\section*{Problem}

Two equal metal sites in an amorphous oxide semiconductor carry equal spherical orbitals. Find their overlap as a function of the site separation, find how a small spread of separations changes it to first order, and decide whether a bond angle enters the result. Evaluate the result for a model In--In pair.

\section*{Premises and conventions}

\begin{enumerate}
\item The sites $A$ and $B$ are a distance $R>0$ apart. Each carries one real, normalised, nodeless orbital,
\begin{equation}
\phi_A=N e^{-\zeta r_A},\qquad \phi_B=N e^{-\zeta r_B},\qquad N>0,
\end{equation}
where $r_A$ and $r_B$ are the distances of the electron from the two sites. The effective exponent $\zeta>0$ is the same on both sites and does not depend on $R$.
\item The overlap is the bare two-centre integral $S=\int\phi_A\phi_B\,d\tau$. The dimensionless separation is $x=\zeta R$.
\item Over the ensemble of pairs, $R=R_0+u$ with $R\ge 0$, $R_0>0$, $\langle u\rangle=0$ and $\langle u^2\rangle=\sigma_R^2$. The fourth moment is finite and is written $\langle u^4\rangle=\kappa\sigma_R^4$.
\item The symbol $\sigma_S$ is the standard deviation of $S$ over this ensemble. The relative spread is $\sigma_S/S_0$, with $S_0=S(R_0)$ and $x_0=\zeta R_0$.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Normalisation}

The orbital is spherical, so the angular integration gives $4\pi$:
\begin{equation}
1=4\pi N^2\int_0^\infty r^2e^{-2\zeta r}\,dr
=4\pi N^2\,\frac{2}{(2\zeta)^3}=\frac{\pi N^2}{\zeta^3}.
\end{equation}
Hence $N^2=\zeta^3/\pi$, and
\begin{equation}
S=\frac{\zeta^3}{\pi}\int e^{-\zeta(r_A+r_B)}\,d\tau .
\label{eq:start}
\end{equation}

\subsection*{(b) Coordinates suited to two centres}

The integrand depends on $r_A+r_B$ alone. This suggests the coordinates
\begin{equation}
\mu=\frac{r_A+r_B}{R},\qquad \nu=\frac{r_A-r_B}{R},
\end{equation}
together with the azimuth $\varphi$ about the line $AB$. The triangle inequality gives $\mu\ge 1$ and $-1\le\nu\le 1$.

Place $A$ at $z=-R/2$ and $B$ at $z=R/2$, and let $\rho$ be the distance from the axis. Then
\begin{equation}
\rho=\frac R2\sqrt{(\mu^2-1)(1-\nu^2)},\qquad z=\frac R2\,\mu\nu .
\end{equation}
To confirm this, insert both expressions in the distance from $A$:
\begin{equation}
\rho^2+\left(z+\frac R2\right)^2
=\frac{R^2}{4}\left[(\mu^2-1)(1-\nu^2)+(\mu\nu+1)^2\right]
=\frac{R^2}{4}(\mu+\nu)^2=r_A^2 .
\end{equation}
Replacing $\nu$ by $-\nu$ reverses the sign of $z$ and gives $r_B=R(\mu-\nu)/2$ in the same way.

The cylindrical volume element is $\rho\,d\rho\,dz\,d\varphi$. The Jacobian of the change from $(\rho,z)$ to $(\mu,\nu)$ is
\begin{align}
\frac{\partial\rho}{\partial\mu}\frac{\partial z}{\partial\nu}
-\frac{\partial\rho}{\partial\nu}\frac{\partial z}{\partial\mu}
&=\frac{R^2}{4}\left[\mu^2\sqrt{\frac{1-\nu^2}{\mu^2-1}}
+\nu^2\sqrt{\frac{\mu^2-1}{1-\nu^2}}\right]\nonumber\\
&=\frac{R^2}{4}\,\frac{\mu^2-\nu^2}{\sqrt{(\mu^2-1)(1-\nu^2)}} .
\end{align}
Multiplication by $\rho$ cancels the square root, so
\begin{equation}
d\tau=\frac{R^3}{8}(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi .
\label{eq:volume}
\end{equation}

\subsection*{(c) The overlap integral}

Insert (\ref{eq:volume}) in (\ref{eq:start}) and use $\zeta(r_A+r_B)=x\mu$. The azimuthal integration gives $2\pi$:
\begin{equation}
S=\frac{x^3}{4}\int_1^\infty d\mu\,e^{-x\mu}\int_{-1}^{1}(\mu^2-\nu^2)\,d\nu
=\frac{x^3}{2}\int_1^\infty e^{-x\mu}\left(\mu^2-\frac13\right)d\mu .
\end{equation}
Integration by parts supplies the two integrals
\begin{equation}
\int_1^\infty e^{-x\mu}\,d\mu=\frac{e^{-x}}{x},\qquad
\int_1^\infty \mu^2e^{-x\mu}\,d\mu
=e^{-x}\left(\frac1x+\frac2{x^2}+\frac2{x^3}\right).
\end{equation}
Collecting the terms in $1/x$ gives $1-1/3=2/3$, and therefore
\begin{equation}
S=\frac{x^3e^{-x}}{2}\left(\frac{2}{3x}+\frac{2}{x^2}+\frac{2}{x^3}\right)
=e^{-x}\left(1+x+\frac{x^2}{3}\right).
\label{eq:S}
\end{equation}
At $x=0$ the two orbitals coincide and (\ref{eq:S}) gives $S=1$, as normalisation requires.

\subsection*{(d) The role of the bond angle}

Let $\mathbf R$ be the vector from $A$ to $B$. A rotation of the whole pair leaves $r_A$, $r_B$ and the volume element unchanged, so $S$ depends on $|\mathbf R|=R$ and not on the direction of $\mathbf R$. Its gradient therefore points along the pair:
\begin{equation}
\nabla_{\mathbf R}S=\frac{dS}{dR}\,\frac{\mathbf R}{R}.
\end{equation}
A displacement of $B$ perpendicular to the pair does not change $S$ to first order.

Now let an oxygen atom bridge the two sites, with metal--oxygen lengths $d_1$ and $d_2$ and metal--oxygen--metal angle $\theta$. The law of cosines reads
\begin{equation}
R^2=d_1^2+d_2^2-2d_1d_2\cos\theta .
\end{equation}
If $\theta$ changes while $d_1$ and $d_2$ are held fixed, then
\begin{equation}
\left(\frac{\partial S}{\partial\theta}\right)_{d_1,d_2}
=\frac{dS}{dR}\,\frac{d_1d_2\sin\theta}{R}.
\end{equation}
This change acts through $R$. If $\theta$ changes together with $d_1$ and $d_2$ so that $R$ stays fixed, $S$ does not change:
\begin{equation}
\left(\frac{\partial S}{\partial\theta}\right)_{R}=0 .
\end{equation}
Since $\sigma_R$ is the spread of the metal--metal distance, it already contains the part of that spread which comes from the angle. No separate angle term is to be added.

\subsection*{(e) Sensitivity to the separation}

Differentiate (\ref{eq:S}) by the product rule:
\begin{equation}
\frac{dS}{dx}=e^{-x}\left[-\left(1+x+\frac{x^2}{3}\right)+1+\frac{2x}{3}\right]
=-\frac{x(1+x)}{3}\,e^{-x}.
\label{eq:slope}
\end{equation}
The slope is negative for every $x>0$, so a longer pair has a smaller overlap. Division by $S$ removes the exponential:
\begin{equation}
-\frac{d\ln S}{dR}=\zeta\,g(x),\qquad
g(x)=\frac{x(1+x)}{3+3x+x^2}.
\label{eq:g}
\end{equation}
The factor $g$ comes from the competition between the decaying exponential and the growing polynomial in (\ref{eq:S}). Two identities describe it:
\begin{equation}
1-g=\frac{3+2x}{3+3x+x^2},\qquad
\frac{dg}{dx}=\frac{3+6x+2x^2}{(3+3x+x^2)^2}.
\end{equation}
Both right-hand sides are positive for $x>0$. Hence $g$ rises steadily with $x$ and remains between 0 and 1. The relative sensitivity is smaller than the value $\zeta$ that a pure exponential $e^{-\zeta R}$ would give, and it approaches $\zeta$ as $x\to\infty$.

\subsection*{(f) From one pair to an ensemble}

A first-order expansion needs a bound on its remainder. Differentiating (\ref{eq:slope}) gives
\begin{equation}
\frac{d^2S}{dx^2}=\frac{e^{-x}}{3}\left(x^2-x-1\right).
\end{equation}
For $x\ge0$ the polynomial satisfies $|x^2-x-1|\le e^x$. On one side, $1+x-x^2\le 1+x\le e^x$. On the other side, the exponential series cut after its cubic term gives
\begin{equation}
e^x-(x^2-x-1)\ \ge\ 2+x\left(\frac{x^2}{6}-\frac x2+2\right)>0,
\end{equation}
because the quadratic in the bracket has the negative discriminant $1/4-4/3$. Therefore $|d^2S/dx^2|\le 1/3$.

Taylor's theorem about $R_0$, with $S'_0=dS/dR$ at $R_0$, now reads
\begin{equation}
S(R_0+u)=S_0+S'_0u+q(u),\qquad |q(u)|\le\frac{\zeta^2u^2}{6}.
\label{eq:taylor}
\end{equation}
The constant $S_0$ has no spread, and the linear term has standard deviation $|S'_0|\sigma_R$. By the triangle inequality for standard deviations, the remainder can shift the total by at most its own standard deviation. That in turn is at most $\sqrt{\langle q^2\rangle}$, so
\begin{equation}
\bigl|\,\sigma_S-|S'_0|\sigma_R\,\bigr|
\le\sqrt{\langle q^2\rangle}
\le\frac{\sqrt\kappa}{6}\,(\zeta\sigma_R)^2 .
\label{eq:bound}
\end{equation}
At fixed $x_0>0$ and bounded $\kappa$, the linear term is of order $\sigma_R$ and the error is at most of order $\sigma_R^2$. Dividing by $S_0$ and using (\ref{eq:g}) gives the result to first order in $\sigma_R$:
\begin{equation}
\boxed{\;\frac{\sigma_S}{S_0}=\zeta\sigma_R\,
\frac{x_0(1+x_0)}{3+3x_0+x_0^2},\qquad x_0=\zeta R_0\;}
\label{eq:result}
\end{equation}

The condition for small disorder follows from dividing the bound (\ref{eq:bound}) by the linear term $|S'_0|\sigma_R=\zeta\sigma_R\,x_0(1+x_0)e^{-x_0}/3$:
\begin{equation}
\frac{\sqrt\kappa\;\zeta\sigma_R\;e^{x_0}}{2x_0(1+x_0)}\ll1 .
\label{eq:small}
\end{equation}

Using the mean overlap in the denominator leaves the first-order result unchanged. Averaging (\ref{eq:taylor}) removes the linear term and gives $|\langle S\rangle-S_0|\le(\zeta\sigma_R)^2/6$, which is of second order.

\subsection*{(g) Numerical illustration: a model In--In pair}

The mean separation is given as $R_0=3.3$~\AA. The effective exponent is fitted to an assumed overlap $S_0=0.4$ at this separation. The spread is assumed to be $\sigma_R=0.1$~\AA. The numbers below therefore belong to this model pair.

\textbf{Fit of the exponent.} By (\ref{eq:S}) and (\ref{eq:slope}), $S$ falls continuously and strictly from 1 at $x=0$ towards 0 as $x\to\infty$. The equation
\begin{equation}
e^{-x_0}\left(1+x_0+\frac{x_0^2}{3}\right)=0.4
\end{equation}
thus has one positive root, $x_0=2.754$. The fitted exponent is
\begin{equation}
\zeta=\frac{x_0}{R_0}=0.8345\ \text{\AA}^{-1}.
\end{equation}

\textbf{Relative spread.} The two factors in (\ref{eq:result}) are $\zeta\sigma_R=0.08345$ and $g(x_0)=0.5486$. Their product is
\begin{equation}
\frac{\sigma_S}{S_0}=0.0458=4.58\,\% .
\end{equation}
A pure exponential with the same $\zeta$ would give $8.35\,\%$. The polynomial in the overlap accounts for the reduction.

How does this reduction depend on the mean separation? The plot shows the first-order relative spread (\ref{eq:result}) against $R_0$, with $\zeta=0.8345$~\AA$^{-1}$ and $\sigma_R=0.1$~\AA\ held fixed. The spread rises with $R_0$ towards the constant value of the pure exponential, but it is still clearly below that value at $6$~\AA.

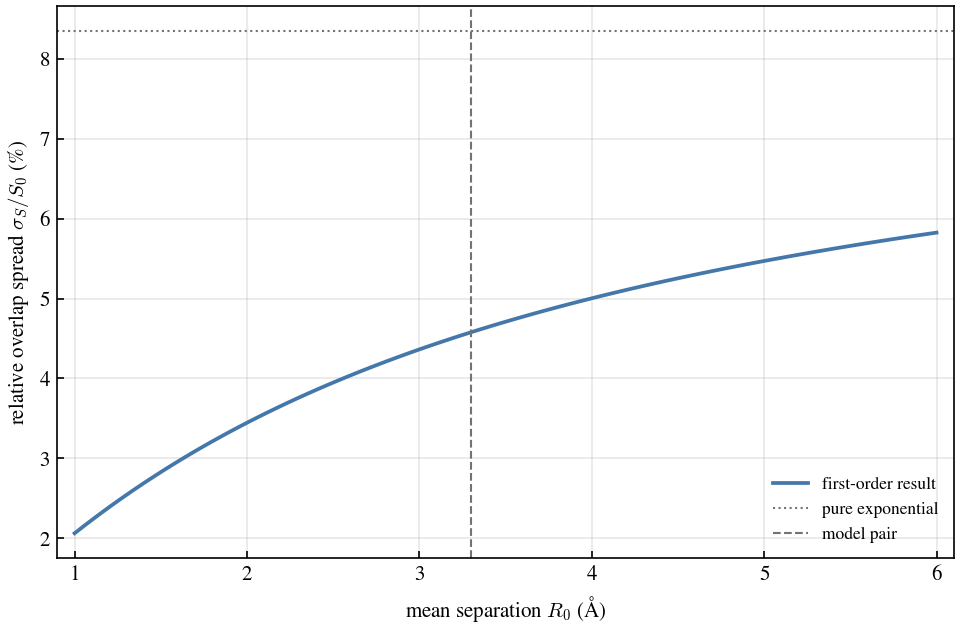

\textbf{Check of the linear step.} Let $u$ be uniformly distributed between $-\sqrt3\,\sigma_R$ and $\sqrt3\,\sigma_R$. This distribution has variance $\sigma_R^2$ and $\kappa=9/5$, and all its separations are positive here. The left-hand side of (\ref{eq:small}) is then $0.085$, which limits the relative error of the linear estimate of $\sigma_S$. Direct integration of the full overlap (\ref{eq:S}) over the distribution gives $\sigma_S=0.01831$, while the linear formula gives $0.01831$. The relative difference is below $0.1\,\%$.

\textbf{Answer.} For the model pair, a spread of $0.1$~\AA\ in the In--In distance produces a relative overlap spread of $4.58\,\%$. A change of the In--O--In angle at fixed In--In distance adds nothing to it.